# Fourier interpolation of a slip-energy surface

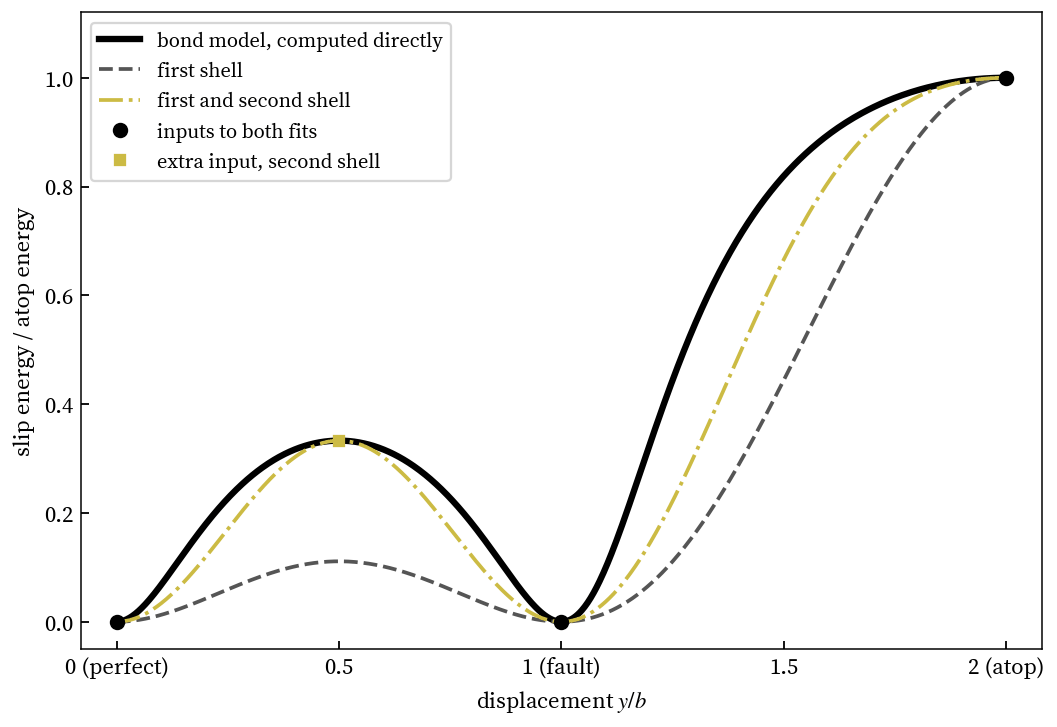

**Fourier interpolation** estimates the energy of sliding one half of a crystal over the other from a few calculated displacements. The energy is written as a sum of lattice-periodic waves, grouped into shells of equal wavelength. Its main settings are the number of shells and the choice of input points.

In the example, two rigid triangular atomic layers interact through short-ranged Morse pair bonds, and their spacing relaxes at each displacement. The length $b$ separates neighbouring stackings along the slip line. With only two layers, perfect and faulted stacking have equal energy.

**Number of shells.** Threefold symmetry leaves the constant and first shell with three coefficients, which the three black dots determine completely. The dashed curve follows, including its barrier of $1/9$ at $y/b=0.5$. The second shell brings one more coefficient, $c_2$, here in units of the atop energy. Along this line it adds

$$
2c_2\left[1-\cos(2\pi y/b)\right],
$$

which vanishes at every black dot. Stacking energies therefore cannot determine $c_2$, however accurately they are calculated; an input between them is needed.

**Position of the extra input.** The yellow square sets $c_2$ by closing the gap between the dashed and solid curves at $y/b=0.5$. The formula gives the same lift, $4c_2$, at $y/b=1.5$, but there the dash-dotted curve still runs about 0.15 below the solid one.

Moving the extra input to $y/b=1.5$ would close that second gap. The dashed curve would need a lift of about $0.82-0.44=0.38$ there, and the same lift would raise the first barrier to about $0.11+0.38=0.49$. Compare that with the solid curve's first peak: the barrier would now be far too high. No single $c_2$ fits both places, so this energy profile requires further shells with further inputs, or direct tabulation.

The bond model uses the lattice constant of silicon carbide but omits angular forces, so its barrier is not a prediction for that material.